Dear colleague, when a magnetic field is tilted between the chain axis and the interlayer axis of a metal with open Fermi sheets, the interlayer resistance passes through a series of peaks. Their angles yield the ratio of the in-plane interchain hopping to the Fermi velocity, provided the layer spacing is known. The six problems below derive this result and apply it to a model of the chain sheets of PrBa$_2$Cu$_4$O$_8$.

\section*{Model and conventions}

The chains run along $x$ (the model's $a$ axis), neighbouring chains in a layer are a distance $b$ apart along $y$, and layers are a distance $c$ apart along $z$. The three axes are orthogonal. The letters $a,b,c$ label the model's axes and carry no claim about the crystallographic naming of the compound. With $s=\pm1$ for the right and left sheets and energy measured from the Fermi level,
\begin{equation}
E_s(\mathbf k)=\hbar v_F(sk_x-k_F)-2t_b\cos(k_yb)-2t_c\cos(k_zc).
\label{band}
\end{equation}
All hoppings are positive, and $\hbar v_Fk_F>2t_b+2t_c$ keeps the two sheets apart. Each branch is linear in $k_x$ over the whole energy range that contributes to transport.

The electron charge is $-e$ with $e>0$. The field is
\begin{equation}
\mathbf B=B(\sin\Theta,0,\cos\Theta),\qquad 0\le\Theta<\pi/2,
\end{equation}
so $\Theta$ is measured from the interlayer axis towards the chains. Motion is semiclassical, a single relaxation time $\tau$ holds for all states, and spin contributes a factor 2 without Zeeman splitting. Interlayer conductivity is calculated to lowest nonvanishing order in $t_c$, at fixed $\tau$.

\section*{Problem 1: the orbit on an open sheet}

Find how the phases $\varphi=k_yb$ and $\chi=k_zc$ evolve, and identify the parameter that sets the excursion of $\chi$.

\textbf{Solution.} The band velocities are
\begin{equation}
v_x=sv_F,\qquad v_y=\frac{2t_bb}{\hbar}\sin\varphi,\qquad v_z=\frac{2t_cc}{\hbar}\sin\chi .
\end{equation}
The Lorentz force law $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ gives
\begin{equation}
\hbar\dot k_y=e(v_xB_z-v_zB_x),\qquad \hbar\dot k_z=ev_yB_x .
\end{equation}
The conductivity $\sigma_{zz}$ contains two factors of $v_z$, and each is proportional to $t_c$. Its lowest order, $t_c^2$, therefore follows from the orbit at $t_c=0$, where the term $v_zB_x$ is absent. Then
\begin{equation}
\dot\varphi=s\omega,\qquad \omega=\frac{ev_FbB_z}{\hbar},
\qquad \dot\chi=\frac{2et_bbcB_x}{\hbar^2}\sin\varphi .
\end{equation}
The prefactor in $\dot\chi$ equals $\gamma\omega$, with
\begin{equation}
\gamma=\frac{2t_bc}{\hbar v_F}\frac{B_x}{B_z}=K\tan\Theta,
\qquad K=\frac{2t_bc}{\hbar v_F}.
\label{gamma}
\end{equation}
Integration, with $s^2=1$, gives
\begin{equation}
\chi(t)=\alpha-s\gamma\cos\varphi(t),
\label{orbit}
\end{equation}
where $\alpha$ is constant on each orbit. The electron crosses the zone along $k_y$ at a constant rate while $\chi$ swings by $\pm\gamma$ about $\alpha$. For given band parameters, the component $B_z$ sets the rate $\omega$, and the direction of the field sets the amplitude $\gamma$.

\section*{Problem 2: the interlayer velocity along the orbit}

Find the time average of $v_z$ on one orbit. Then find the correlation of $v_z$ with its value a time $t$ earlier, averaged over a sheet.

\textbf{Solution.} Write $V=2t_cc/\hbar$, so that $v_z=V\sin\chi$. Since $\varphi$ advances uniformly, the time average is an average over $\varphi$. The Bessel integral
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}e^{-is\gamma\cos\varphi}\,d\varphi=J_0(\gamma)
\end{equation}
is real. The imaginary part of $e^{i\alpha}$ times this integral gives
\begin{equation}
\overline{v_z}=VJ_0(\gamma)\sin\alpha .
\label{mean}
\end{equation}
At a zero of $J_0$ the average vanishes for every $\alpha$. Every orbit on the sheet then loses its mean interlayer drift at the same field direction.

For the correlation, average first over $\alpha$, which is uniformly distributed because $k_z$ is. The product of two sines leaves half the cosine of their phase difference:
\begin{equation}
C(t)=\langle v_z(0)v_z(-t)\rangle
=\frac{V^2}{2}\left\langle\cos\{\gamma[\cos\varphi-\cos(\varphi-s\omega t)]\}\right\rangle_\varphi .
\end{equation}
The Jacobi--Anger expansion is
\begin{equation}
e^{i\gamma\cos\varphi}=\sum_{n=-\infty}^{\infty}i^nJ_n(\gamma)e^{in\varphi}.
\end{equation}
Multiply it by the complex conjugate of the same series at $\varphi-s\omega t$ and average over $\varphi$. Terms with different $n$ vanish, and $i^n(i^n)^*=1$. Since $J_{-n}^2=J_n^2$, the result is real and the same for both sheets:
\begin{equation}
C(t)=\frac{V^2}{2}\left[J_0^2(\gamma)+2\sum_{n=1}^{\infty}J_n^2(\gamma)\cos(n\omega t)\right].
\label{corr}
\end{equation}
The constant term is the sheet average of $\overline{v_z}^{\,2}$, as Eq.~(\ref{mean}) requires. The other terms come from the part of $v_z$ that oscillates about its orbit average. At $t=0$ the bracket equals 1, which gives the sum rule
\begin{equation}
J_0^2(\gamma)+2\sum_{n=1}^{\infty}J_n^2(\gamma)=1 .
\label{sumrule}
\end{equation}

\section*{Problem 3: the interlayer conductivity}

Calculate $\sigma_{zz}$ for any $\omega\tau$, and bound its difference from the limit $\omega\tau\to\infty$.

\textbf{Solution.} The steady, linear-response solution of the Boltzmann equation in the relaxation-time approximation is the Chambers formula,
\begin{equation}
\sigma_{ij}=2e^2\sum_s\int\frac{d^3k}{(2\pi)^3}
\left(-\frac{\partial f}{\partial E}\right)v_i(0)
\int_0^\infty v_j(-t)e^{-t/\tau}dt .
\end{equation}
For a linear branch, the integral of $-\partial f/\partial E$ over $k_x$ is $1/(\hbar v_F)$, independently of $k_y$, $k_z$ and temperature. The transverse zone has area $4\pi^2/(bc)$. Summing both sheets gives
\begin{equation}
\sigma_{ij}=e^2g\int_0^\infty\langle v_i(0)v_j(-t)\rangle e^{-t/\tau}dt,
\qquad g=\frac{2}{\pi\hbar v_Fbc},
\label{chambers}
\end{equation}
where the brackets average over both sheets and $g$ is the density of states per volume, including spin. At zero field $C=V^2/2$, and therefore
\begin{equation}
\sigma_0=\frac{4e^2t_c^2c\tau}{\pi\hbar^3v_Fb}.
\end{equation}
With the field on, each cosine in Eq.~(\ref{corr}) contributes
\begin{equation}
\int_0^\infty e^{-t/\tau}\cos(n\omega t)\,dt=\frac{\tau}{1+n^2\omega^2\tau^2}.
\end{equation}
The conductivity is thus $\sigma_{zz}=\sigma_0S$, where
\begin{equation}
S=J_0^2(\gamma)+2\sum_{n=1}^{\infty}\frac{J_n^2(\gamma)}{1+n^2\omega^2\tau^2}.
\label{series}
\end{equation}
Every term is nonnegative, and each denominator in the sum is at least $1+\omega^2\tau^2$. The sum rule (\ref{sumrule}) then gives
\begin{equation}
0\le S-J_0^2(\gamma)\le\frac{1-J_0^2(\gamma)}{1+\omega^2\tau^2}.
\label{bound}
\end{equation}
At fixed $\gamma$, letting $\omega\tau\to\infty$ yields
\begin{equation}
\sigma_{zz}\to\sigma_0J_0^2\!\left(\frac{2t_bcB_x}{\hbar v_FB_z}\right).
\label{dkc}
\end{equation}
This is the Danner--Kang--Chaikin result. At a Bessel zero the limit vanishes, so the conductivity at finite $\tau$ comes from the sum in Eq.~(\ref{series}).

\section*{Problem 4: from conductivity to resistance}

A resistance measurement with current along $z$ gives $\rho_{zz}=(\sigma^{-1})_{zz}$. Show that $\rho_{zz}=1/\sigma_{zz}$ at lowest order in $t_c$.

\textbf{Solution.} On each sheet $v_x=sv_F$ is constant, while $v_y$ and $v_z$ average to zero over the transverse zone. The motion preserves the measure $dk_y\,dk_z$, so these averages remain zero at earlier times. Equation~(\ref{chambers}) then gives $\sigma_{xy}=\sigma_{yx}=\sigma_{xz}=\sigma_{zx}=0$.

The components $\sigma_{yz}$ and $\sigma_{zy}$ remain. Shifting $k_z$ by $\pi/c$ is equivalent to changing the sign of $t_c$ and leaves the zone average unchanged, so every component is even in $t_c$. Each of these two contains one factor of $v_z$ and vanishes at $t_c=0$. Their expansions at fixed $\tau$ therefore contain no term below order $t_c^2$. Inverting the matrix gives
\begin{equation}
\rho_{zz}=\frac{1}{\sigma_{zz}-\sigma_{zy}\sigma_{yz}/\sigma_{yy}} .
\label{schur}
\end{equation}
At $t_c=0$, $v_y$ varies sinusoidally at frequency $\omega$, so
\begin{equation}
\sigma_{yy}=\frac{e^2g}{2}\left(\frac{2t_bb}{\hbar}\right)^2\frac{\tau}{1+\omega^2\tau^2}>0 .
\end{equation}
The correction in the denominator of Eq.~(\ref{schur}) therefore contains no term below order $t_c^4$, while $\sigma_{zz}$ is of order $t_c^2$. Hence
\begin{equation}
\frac{\rho_{zz}}{\rho_0}=\frac1S,\qquad \rho_0=\frac1{\sigma_0},
\label{rho}
\end{equation}
at lowest order. The order of limits is $t_c\to0$ at fixed $\tau$, followed by large $\omega\tau$. This keeps $\sigma_{zz}$ finite at a Bessel zero while the correction is discarded.

\section*{Problem 5: where the peaks lie}

Rotate the field at constant magnitude. Locate the resistance peaks for large $\omega\tau$, and show what their angles measure.

\textbf{Solution.} Let $j_n$ be the $n$th positive zero of $J_0$. Setting $\gamma=j_n$ in Eq.~(\ref{gamma}) defines the angles
\begin{equation}
\tan\Theta_n=\frac{j_n}{K}=\frac{\hbar v_F}{2t_bc}\,j_n .
\label{angles}
\end{equation}
During the rotation $\omega$ also changes. With $\omega_B=ev_FbB/\hbar$,
\begin{equation}
\omega=\omega_B\cos\Theta=\frac{\omega_B}{\sqrt{1+\gamma^2/K^2}} .
\label{rotation}
\end{equation}
Let $\omega_n$ be its value at $\Theta_n$. Equation~(\ref{bound}) at the zero gives
\begin{equation}
S(j_n)\le\frac1{1+\omega_n^2\tau^2}.
\end{equation}
Consider the interval of $\gamma$ between the two extrema of $J_0$ that neighbour $j_n$; for $n=1$ the left one is $\gamma=0$. At these end points $S\ge J_0^2$. If
\begin{equation}
\frac1{1+\omega_n^2\tau^2}<J_0^2\quad\hbox{at both end points},
\label{condition}
\end{equation}
then $S$ is smaller at $j_n$ than at either end. Being continuous, it has a minimum at some interior point $\gamma_n^*$, and the resistance has a peak there. At this minimum,
\begin{equation}
J_0^2(\gamma_n^*)\le S(\gamma_n^*)\le S(j_n),
\end{equation}
so that
\begin{equation}
|J_0(\gamma_n^*)|\le\frac1{\sqrt{1+\omega_n^2\tau^2}} .
\label{location}
\end{equation}
The interval contains one zero of $J_0$. As $\omega_n\tau\to\infty$, the right side tends to zero and the peak converges to $j_n$.

In this limit the angle of any one numbered peak gives
\begin{equation}
\frac{t_b}{\hbar v_F}=\frac{j_n}{2c\tan\Theta_n}.
\label{extract}
\end{equation}
The angle alone determines the product $ct_b/(\hbar v_F)$. Knowing $c$ gives $t_b/(\hbar v_F)$, and knowing $v_F$ as well gives $t_b$. Two peaks also provide a test without fitted parameters, since
\begin{equation}
\frac{\tan\Theta_2}{\tan\Theta_1}=\frac{j_2}{j_1}.
\end{equation}

\section*{Problem 6: chain sheets of PrBa$_2$Cu$_4$O$_8$}

Apply the result to a model of chain sheets of PrBa$_2$Cu$_4$O$_8$ in a field of 40 T. Predict the first two peaks, then treat their finite-$\tau$ positions as data and recover $t_b/(\hbar v_F)$.

\textbf{Solution.} The model has the band of Eq.~(\ref{band}) with these assumed parameters: chain spacing $b=$ 0.4 nm, layer spacing $c=$ 1.4 nm, Fermi velocity $v_F=$ 200 nm/ps, Fermi wavenumber $k_F=$ 2 nm$^{-1}$, hopping $t_b=$ 50 meV and relaxation time $\tau=$ 5 ps. The results belong to this model; they are not measured properties of the compound.

For $t_c\to0$, the sheet warping amplitude is $2t_b/(\hbar v_F)=$ 0.760 nm$^{-1}$. It is smaller than $k_F$, so the sheets are open. The two dimensionless numbers that control the rotation are
\begin{equation}
K=1.063,\qquad \omega_B\tau=24.3.
\end{equation}
The first two Bessel zeros are $j_1=$ 2.4048 and $j_2=$ 5.5201. Equation~(\ref{angles}) places the limiting peaks at $\Theta_1=$ 66.144 degrees and $\Theta_2=$ 79.095 degrees. At these angles $\omega_1\tau=$ 9.83 and $\omega_2\tau=$ 4.60, and condition (\ref{condition}) is met for both peaks.

Next, minimise the full series (\ref{series}), with $\omega$ varying as in Eq.~(\ref{rotation}). This gives the peak angles $\Theta_n^*$ and heights at finite $\tau$. The last column inserts $\Theta_n^*$ into Eq.~(\ref{extract}) in place of $\Theta_n$.

\begin{center}
\begin{tabular}{cccc}
$n$ & $\Theta_n^*$ (degrees) & $\rho_{zz}/\rho_0$ & $t_b/(\hbar v_F)$ (nm$^{-1}$)\\
\hline
1 & 66.130 & 152 & 0.3801\\
2 & 79.085 & 77.5 & 0.3802
\end{tabular}
\end{center}

The value put into the model is $t_b/(\hbar v_F)=$ 0.3798 nm$^{-1}$. The recovered values differ from it by 0.066 percent for the first peak and 0.095 percent for the second. These differences come from the finite relaxation time, because the same band parameters generate the peaks and enter the comparison.

Compared with the model's $\tau=$ 5 ps, a shorter relaxation time of 2 ps lowers both peaks of $\rho_{zz}/\rho_0$ but leaves them close to the limiting angles $\Theta_1$ and $\Theta_2$, marked by vertical lines. Both curves follow from the full series (\ref{series}) at 40 T with the same band parameters, and each is divided by the zero-field resistivity $\rho_0$ for its own $\tau$.

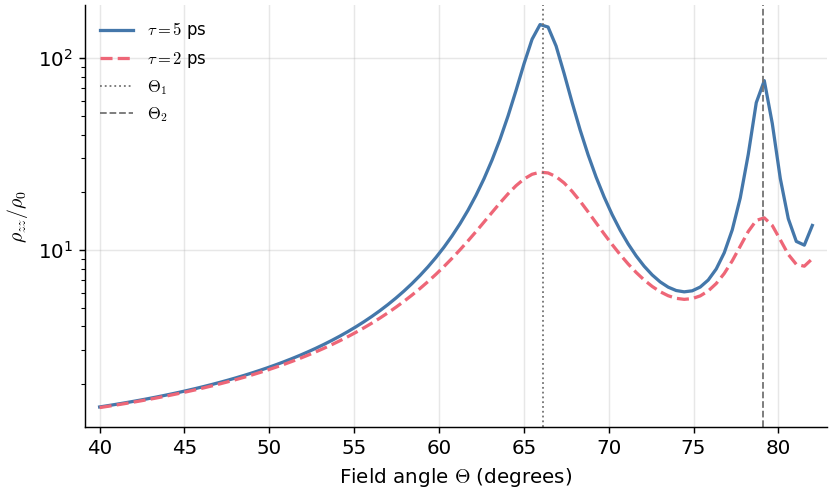

The ratio of the tangents at the finite-$\tau$ peaks is 2.295, against the limiting value $j_2/j_1=$ 2.295. In your data, this ratio tests the numbering of the peaks before any value of $c$ is used. With the numbering fixed, Eq.~(\ref{extract}) converts each angle into $t_b/(\hbar v_F)$ within the premises of the model.